Carbon delta layer under interstitial injection: what if an atom migrates twice?

The exponential tail beside a delta layer follows from the assumption that each displaced atom has migrated once. Dropping it lengthens the apparent decay length by the fraction gt/4 and changes the tail height by an amount that depends on depth.

Model and conventions

A carbon atom in silicon sits immobile at x = 0 when injection starts. Injected interstitials make it mobile at a constant, uniform rate g. While mobile it diffuses along x with diffusivity Dm, and it is immobilised at rate r. It can then be made mobile again at the same rate g. Events are independent, and surfaces are far away. The migration time is taken as instantaneous on the scale of the anneal: r and Dm go to infinity at fixed L = √(Dm/r). All densities are per atom and per unit length, normalised over both sides of the layer.

One migration event

The duration s of an event has density r exp(−rs). During s the atom spreads as a Gaussian of variance 2 Dm s. Averaging the Gaussian over s gives

f₁(x) = ∫₀^∞ r exp(−rs) exp(−x²/(4 Dm s)) / √(4π Dm s) ds = exp(−|x|/L) / (2L).

Its variance is 2L².

Where the assumption enters

In this limit the number n of events in time t is Poisson distributed with mean ε = gt. Let fₙ be the density after n events, that is, the n-fold convolution of f₁. The profile away from x = 0 is

p(x,t) = exp(−ε) [ε f₁ + (ε²/2) f₂ + (ε³/6) f₃ + …].

The familiar result p ≈ gt f₁ keeps the n = 1 term and replaces exp(−ε) by 1. Both steps use ε ≪ 1, and both discard terms of order ε².

The first correction

Two events give the convolution of f₁ with itself. For x > 0, the starting points y < 0, 0 < y < x and y > x contribute exp(−x/L)/(8L), x exp(−x/L)/(4L²) and exp(−x/L)/(8L). By symmetry, for either sign of x,

f₂(x) = (1 + |x|/L) exp(−|x|/L) / (4L), so f₂/f₁ = (1 + |x|/L)/2.

Expanding p to order ε² at fixed |x|/L, the factor exp(−ε) contributes −ε and the second event contributes +ε(1 + |x|/L)/4:

p(x,t) ≈ gt f₁(x) [1 + (gt/4)(|x|/L − 3)].

The correction is negative inside |x| = 3L, zero there, and positive beyond.

Two integrals check the bracket. The tail weight becomes gt − (gt)²/2, which agrees with 1 − exp(−gt) to this order. The variance stays at 2gL²t, because the correction integrates to zero against x². This matches the full series: the mean number of events is gt and each adds 2L², so the diffusivity defined by variance = 2Dt is D = gL².

What a fit to the tail returns

To first order in gt, the logarithmic slope of p is −(1 − gt/4)/L for x > 0. The tail still looks like a single exponential, but with

apparent decay length: L(1 + gt/4)
apparent event rate (tail weight divided by t): g(1 − gt/2)

The product of the apparent rate and the squared apparent length is gL² with no term of first order in gt. The two errors cancel in the diffusivity, but not in g or L separately.

Size in the carbon layer

Take an anneal of 100 s with these assumed model parameters: g = 0.002 s⁻¹, r = 1000 s⁻¹ and Dm = 10⁻⁹ cm² s⁻¹. They give L = 10 nm, gt = 0.200 and D = 2.00 × 10⁻¹⁵ cm² s⁻¹. These are results of the model, not measured properties of carbon in silicon.

The apparent decay length is 10.5 nm, which is 5 % above L. The apparent rate is 0.00180 s⁻¹, which is 10 % below g.

The full series tests the first-order factor. Since f₁ has the Fourier transform 1/(1 + k²L²), fₙ has its n-th power, and the inverse transform is

fₙ(x) = (|x|/2L)^(n−1/2) K_(n−1/2)(|x|/L) / [√π (n−1)! L],

where K is the modified Bessel function of the second kind. The ratio p/(gt f₁), which the single-event result sets to 1, is:

|x| = L (10 nm): first order 0.900, series 0.906
|x| = 3L (30 nm): first order 1, series 0.998
|x| = 6L (60 nm): first order 1.15, series 1.15
|x| = 10L (100 nm): first order 1.35, series 1.37

The series is summed through n = 12. At 10L the single-event formula must be raised by 37.1 %, of which the first correction supplies 35 percentage points.

The plot below shows the ratio p/(gt f₁) against |x|/L at fixed gt = 0.200, from the series and to first order. Both curves cross the single-event value of 1 near |x| = 3L and stay close together over most of the range, with the series rising above the first-order line towards 10L.

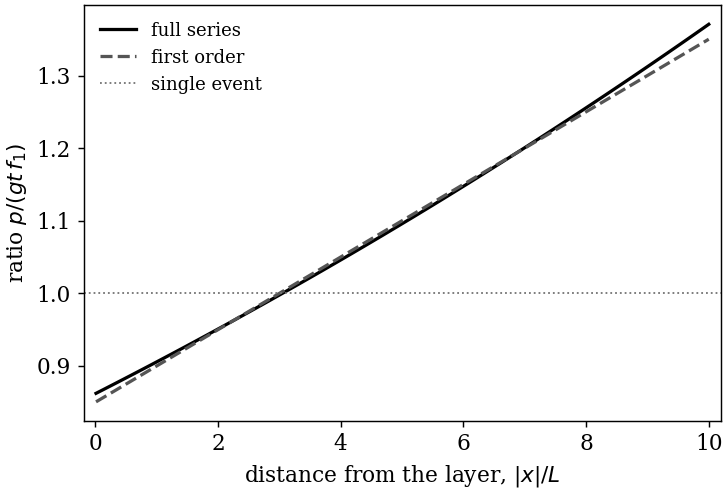

